\paragraph{What is assumed.}
Hartree atomic units are used: $\hbar$, the electron mass, the elementary charge and $4\pi\epsilon_0$ equal 1, so that lengths are in Bohr radii $a_0$ and energies in hartrees $E_h$. A fixed point nucleus of charge $Z$ binds $N$ electrons, with $0<N\le Z$. Three premises define the model and the range of validity of all that follows.
\begin{enumerate}
\item The electrons are nonrelativistic and at zero temperature, both spin states are equally occupied, and no external field or pressure acts.
\item Each volume element carries the kinetic and exchange energy of a uniform gas at the local density $n$, that gas being a single determinant of plane waves. The rest of the energy is the classical electrostatic energy of the nucleus and the charge cloud.
\item The ground state is the density $n\ge0$ that minimises the energy at fixed $N$. This minimiser is assumed to exist, to be spherical, to be positive and continuous for $0<r<R$, and to vanish for $r>R$. The radius $R$ may be infinite, and $n$ may jump at $R$.
\end{enumerate}

\paragraph{Where the two local energies come from.}
The uniform gas fills a sphere of radius $k$ in wave-vector space, with two electrons per orbital. Its density and its kinetic energy per volume are
\begin{equation}
n=2\int_{p<k}\frac{d^3p}{(2\pi)^3}=\frac{k^3}{3\pi^2},
\qquad
u_{\rm kin}=2\int_{p<k}\frac{d^3p}{(2\pi)^3}\,\frac{p^2}{2}=\frac{k^5}{10\pi^2}.
\label{eq:gas}
\end{equation}
Exchange couples orbitals of equal spin through the Fourier transform of the Coulomb potential. The factor 2 for the spins cancels the factor $1/2$ for counting each pair once, which leaves
\begin{equation}
u_{\rm x}=-\int_{p<k}\frac{d^3p}{(2\pi)^3}\int_{q<k}\frac{d^3q}{(2\pi)^3}\,
\frac{4\pi}{|\mathbf p-\mathbf q|^2}.
\end{equation}
At fixed $\mathbf s=\mathbf p-\mathbf q$, the remaining integration gives the volume common to two spheres of radius $k$ whose centres are a distance $s\le2k$ apart. That volume consists of two equal caps:
\begin{equation}
\Omega(s)=2\int_{s/2}^{k}\pi(k^2-z^2)\,dz
=\frac{4\pi k^3}{3}\left(1-\frac{3s}{4k}+\frac{s^3}{16k^3}\right).
\end{equation}
The $s^2$ in $d^3s=4\pi s^2ds$ cancels the Coulomb denominator, and the bracket integrates to $3k/4$. Hence
\begin{equation}
u_{\rm x}=-\frac{(4\pi)^2}{(2\pi)^6}\int_0^{2k}\Omega(s)\,ds=-\frac{k^4}{4\pi^3},
\qquad
u(n)=\frac{k^5}{10\pi^2}-\frac{k^4}{4\pi^3},
\label{eq:u}
\end{equation}
where $u=u_{\rm kin}+u_{\rm x}$. From here on $k$ stands for the local value $(3\pi^2n)^{1/3}$.

\paragraph{Three functions of the density to keep apart.}
The energy per electron follows on dividing by $n$ and completing the square:
\begin{equation}
\varepsilon=\frac un=\frac{3k^2}{10}-\frac{3k}{4\pi}
=\frac{3}{10}(k-k_0)^2+\varepsilon_0,
\qquad
k_0=\frac{5}{4\pi},\quad \varepsilon_0=-\frac{15}{32\pi^2}.
\label{eq:eps}
\end{equation}
The energy needed to add an electron at fixed volume follows from $dn/dk=k^2/\pi^2$:
\begin{equation}
u'(n)=\frac{du/dk}{dn/dk}=\frac{k^2}{2}-\frac{k}{\pi}.
\label{eq:uprime}
\end{equation}
The pressure is minus the derivative of the energy $Vu$ with respect to the volume $V$ at fixed electron number $nV$:
\begin{equation}
P=nu'-u=\frac{k^5}{15\pi^2}-\frac{k^4}{12\pi^3}
=\frac{k^4}{15\pi^2}\,(k-k_0).
\label{eq:P}
\end{equation}
Thus $P$ is negative for $0<k<k_0$ and positive for $k>k_0$. At $k_0$ the pressure vanishes, the energy per electron is least, and $u'=\varepsilon=\varepsilon_0$.

\paragraph{Stationarity gives a quadratic with two roots.}
By the second premise the energy and the electrostatic potential are
\begin{align}
E[n]&=\int\left[u(n)-\frac{Zn}{r}\right]d^3r
+\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\\
\phi(r)&=\frac Zr-\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'
=\frac Zr-\int\frac{n(r')}{\max(r,r')}\,d^3r'.
\label{eq:phi}
\end{align}
The last form uses Newton's shell theorem. Since $N$ is finite, it shows that $\phi$ is continuous for $r>0$, even across a jump of $n$, and that $r\phi\to Z$ as $r\to0$. The electrostatic energy is quadratic in $n$, so a change $\Delta n$ of any size gives
\begin{equation}
\Delta E=\int\big[u(n+\Delta n)-u(n)-\phi\,\Delta n\big]\,d^3r
+\frac12\iint\frac{\Delta n(\mathbf r)\,\Delta n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\label{eq:dE}
\end{equation}
For a small change inside the occupied region, the first-order part is $\int(u'-\phi)\Delta n\,d^3r$. It must vanish whenever $\int\Delta n\,d^3r=0$, so $u'-\phi$ equals a constant $\mu$, the chemical potential. Define $w(r)=\mu+\phi(r)$ for all $r>0$. Then, for $r<R$,
\begin{equation}
u'(n)=\frac{k^2}{2}-\frac k\pi=w,
\qquad
k=\frac1\pi\pm\sqrt{2w+\frac1{\pi^2}}.
\label{eq:euler}
\end{equation}
Both roots are positive when $-1/(2\pi^2)<w<0$. Stationarity therefore leaves the sign open, and a further use of the minimum property is needed.

\paragraph{A large change in a thin shell supplies the missing condition.}
Take a shell of radius $r$, thickness $d$ and volume $\delta V\simeq4\pi r^2d$, and replace the density $n$ in it by an arbitrary value $m\ge0$. This adds $\delta N=(m-n)\,\delta V$ electrons. Remove the same number by a small smooth change elsewhere in the occupied region, which by \eqref{eq:euler} changes the energy by $-\mu\,\delta N$ to first order.

The double integral in \eqref{eq:dE} is of order $d^2$: the shell has the self-energy $(\delta N)^2/(2r)$ to leading order, and the terms containing the smooth change are likewise quadratic in $\delta N$. To first order in $d$, the minimum property thus requires
\begin{equation}
\Delta E=\big[u(m)-u(n)-w\,(m-n)\big]\,\delta V\ge0
\qquad\text{for every } m\ge0.
\label{eq:shell}
\end{equation}
The argument applies to a shell inside the atom and, with $n=0$, to a shell outside it.

\paragraph{The finite radius follows before any differential equation is solved.}
Empty a shell inside the atom, that is, put $m=0$. With $u(0)=0$ and $w=u'(n)$, condition \eqref{eq:shell} becomes
\begin{equation}
\Delta E=(nu'-u)\,\delta V=P\,\delta V\ge0.
\label{eq:empty}
\end{equation}
By \eqref{eq:P}, every occupied point therefore has $k\ge k_0$, or
\begin{equation}
n\ge n_0=\frac{k_0^3}{3\pi^2}=\frac{125}{192\pi^5}.
\label{eq:n0}
\end{equation}
Since $k_0>1/\pi$, the upper sign holds in \eqref{eq:euler}. Moreover, a density that is at least $n_0$ wherever it is positive cannot fill a volume larger than $N/n_0$. Define the density parameter $r_s$ by $4\pi r_s^3n/3=1$, so that $r_s=(9\pi/4)^{1/3}/k$. Then
\begin{equation}
R\le r_{s0}\,N^{1/3},
\qquad
r_{s0}=\frac{4\pi}{5}\left(\frac{9\pi}{4}\right)^{1/3}.
\label{eq:bound}
\end{equation}
Neutral atoms and positive ions both have a finite radius. The bound is due to exchange: without the $k^4$ term the pressure is positive for every $k>0$, and \eqref{eq:empty} places no lower limit on the density.

The pressure \eqref{eq:P} with exchange is compared in the figure with its kinetic part alone, both as functions of the density and both independent of $Z$ and $N$. The kinetic pressure is positive for every $n>0$, whereas exchange pulls the total below zero for $0<n<n_0=14.4\ \mathrm{nm}^{-3}$. By \eqref{eq:empty}, no occupied point of the atom can have a density in this interval.

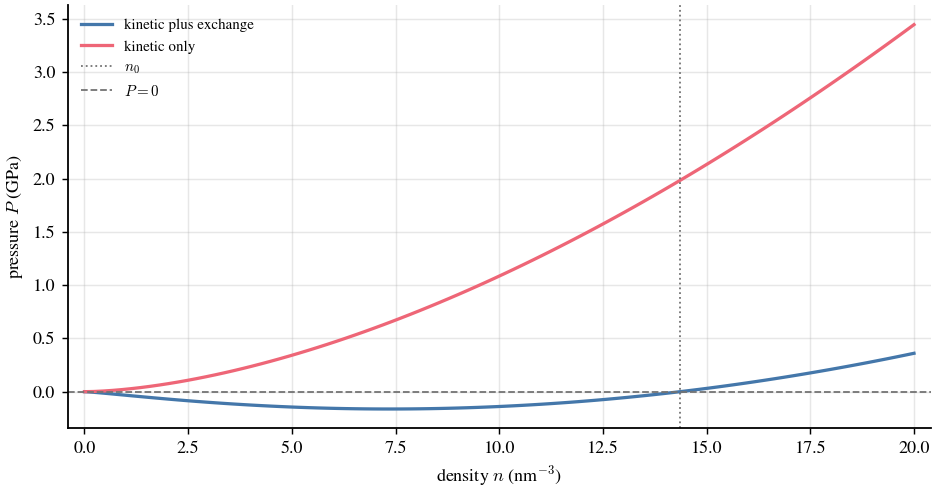

\paragraph{Why the pressure vanishes at the edge.}
Because $w$ is continuous, the upper root in \eqref{eq:euler} has a limit as $r$ approaches $R$ from inside. Call the corresponding density $n_R$ and its pressure $P_R$. Moving the edge inward empties a shell, and \eqref{eq:empty} gives $P_R\ge0$. Moving it outward fills an empty shell with $m=n_R$, and \eqref{eq:shell} gives
\begin{equation}
\Delta E=\big[u(n_R)-n_Ru'(n_R)\big]\,\delta V=-P_R\,\delta V\ge0.
\end{equation}
The two inequalities together force $P_R=0$. The zero of $P$ at $k=0$ is excluded by \eqref{eq:n0}, so
\begin{equation}
k(R)=k_0,\qquad n_R=n_0=0.00213\,a_0^{-3},\qquad w(R)=\varepsilon_0.
\label{eq:jensen}
\end{equation}
This is the Jensen boundary. The density drops from $n_0$ to zero at $R$, and $n_0$ is independent of $Z$ and $N$ because neither enters \eqref{eq:P}.

\paragraph{The exterior has no reason to fill.}
For $r\ge R$, equation \eqref{eq:phi} gives $\phi=(Z-N)/r$. The last relation in \eqref{eq:jensen} then fixes the chemical potential:
\begin{equation}
\mu=-\frac{15}{32\pi^2}-\frac{Z-N}{R}.
\label{eq:mu}
\end{equation}
Every neutral atom of the model has $\mu=\varepsilon_0=-1.29$~eV. For $N\le Z$ the exterior potential does not increase outward, so $w\le\varepsilon_0$ there. With \eqref{eq:eps}, the bracket in \eqref{eq:shell} is then $m[\varepsilon(m)-w]\ge0$ for every $m$, and the empty exterior satisfies the minimum condition.

Inside, the sphere of radius $r$ encloses a positive net charge, so $\phi$ decreases outward by Gauss's law. The upper root in \eqref{eq:euler} increases with $w$. The density therefore falls monotonically from the nucleus to its edge value $n_0$.

\paragraph{The screening function contains a shift.}
To make the radicand in \eqref{eq:euler} proportional to a single function, absorb both $\mu$ and the constant $1/(2\pi^2)$ into the definition
\begin{equation}
\phi+\mu+\frac{1}{2\pi^2}=\frac{Z\,\psi(x)}{r},
\qquad r=bx,
\label{eq:psi}
\end{equation}
with a length $b$ still to be chosen. The upper root becomes
\begin{equation}
k=\sqrt{\frac{2Z}{b}}\left[\left(\frac{\psi}{x}\right)^{1/2}+\beta\right],
\qquad
\beta=\frac1\pi\sqrt{\frac{b}{2Z}}.
\label{eq:k}
\end{equation}
For $0<r<R$, Poisson's equation reads $\nabla^2\phi=4\pi n=4k^3/(3\pi)$, the sign being positive because the charge density is $-n$. Constants drop out of the Laplacian, and $\nabla^2(f/r)=r^{-1}d^2f/dr^2$ for a radial function $f$. With primes on $\psi$ denoting derivatives with respect to $x$,
\begin{equation}
\frac{Z\,\psi''}{b^3x}=\frac{4}{3\pi}\left(\frac{2Z}{b}\right)^{3/2}
\left[\left(\frac{\psi}{x}\right)^{1/2}+\beta\right]^3.
\end{equation}
The prefactors cancel if $b^{3/2}=3\pi/(2^{7/2}Z^{1/2})$. This choice gives
\begin{align}
b&=\frac12\left(\frac{3\pi}{4}\right)^{2/3}Z^{-1/3}=0.8853\,Z^{-1/3},\\
\beta&=\left(\frac{3}{32\pi^2}\right)^{1/3}Z^{-2/3}=0.2118\,Z^{-2/3},
\label{eq:beta}
\end{align}
and the Thomas--Fermi--Dirac equation
\begin{equation}
\psi''=x\left[\left(\frac{\psi}{x}\right)^{1/2}+\beta\right]^3,
\qquad 0<x<x_0=\frac Rb.
\label{eq:tfd}
\end{equation}
Setting $\beta=0$ recovers the Thomas--Fermi equation $\psi''=\psi^{3/2}/x^{1/2}$. With exchange, $Z$ remains in the scaled equation through $\beta$, so each element has its own function $\psi$.

\paragraph{Why a second-order equation takes three conditions.}
At the nucleus, $r\phi\to Z$ and \eqref{eq:psi} give $\psi(0)=1$. Then $\psi''$ behaves as $x^{-1/2}$, which is integrable, so the initial slope $\sigma=\psi'(0)$ is finite. Expanding the cube gives $\psi''=x^{-1/2}+3\beta+O(x^{1/2})$, and two integrations yield
\begin{equation}
\psi=1+\sigma x+\frac43x^{3/2}+\frac32\beta x^2+O(x^{5/2}).
\end{equation}
Two unknowns remain, $\sigma$ and $x_0$. The electron number provides one equation for them. Poisson's equation gives $4\pi r^2n\,dr=Zx\psi''dx$, and $x\psi''$ is the derivative of $x\psi'-\psi$, so
\begin{equation}
\frac NZ=\int_0^{x_0}x\psi''\,dx=x_0\psi'(x_0)-\psi(x_0)+1.
\label{eq:norm}
\end{equation}
The Jensen boundary provides the other. Inserting $w(R)=\varepsilon_0$ in \eqref{eq:psi} gives $Z\psi(x_0)/(bx_0)=1/(32\pi^2)$. Since $\beta^2=b/(2\pi^2Z)$ by \eqref{eq:k}, this is
\begin{equation}
\frac{\psi(x_0)}{x_0}=\frac{\beta^2}{16}.
\label{eq:edge}
\end{equation}
For a neutral atom, \eqref{eq:norm} adds $\psi'(x_0)=\psi(x_0)/x_0=\beta^2/16$. The curve $\psi(x)$, convex by \eqref{eq:tfd}, thus ends where it touches the straight line $\beta^2x/16$ from above.

\paragraph{The edge is not a zero of the screening function.}
By \eqref{eq:k}, the condition $\psi(x_0)=0$ would give $k=1/\pi$ at the edge, a density of $64n_0/125$. Equation \eqref{eq:P} assigns it the negative pressure $-1/(60\pi^7)$. By \eqref{eq:empty}, emptying the outermost shell would lower the energy, so such a solution is not the ground state.

\paragraph{Numerical illustration: the edge against a caesium-like valence gas.}
Take a neutral atom with the nuclear charge of caesium, $Z=55$. Then $b=0.233\,a_0$ and $\beta=0.0146$, and the edge condition \eqref{eq:edge} reads $\psi(x_0)/x_0=1.34 \times 10^{-5}$. The edge density and its density parameter are
\begin{equation}
n_0=14.4\ \mathrm{nm}^{-3},
\qquad r_{s0}=4.82\,a_0,
\end{equation}
and \eqref{eq:bound} places the upper bound $18.3\,a_0$ on the radius.

For the metal, take a model of the caesium kind with assumed parameters: a body-centred cubic lattice with cube edge $a=0.6$~nm, and one valence electron per atom, spread uniformly. The results that follow belong to this model. With two atoms per cube,
\begin{equation}
n_{\rm v}=\frac{2}{a^3}=9.26\ \mathrm{nm}^{-3},
\qquad
r_{s\rm v}=\left(\frac{3}{8\pi}\right)^{1/3}a=5.58\,a_0.
\end{equation}
The ratio of the two densities is
\begin{equation}
\frac{n_{\rm v}}{n_0}=\left(\frac{r_{s0}}{r_{s\rm v}}\right)^3=0.645.
\end{equation}
The model's valence gas is therefore more dilute than any occupied region of the free Thomas--Fermi--Dirac atom. It lies on the negative branch of \eqref{eq:P}, with a kinetic plus exchange pressure of $-0.15$~GPa. That pressure vanishes, and the valence density equals the Jensen edge density, when the cube edge is reduced to $(2/n_0)^{1/3}=0.518$~nm.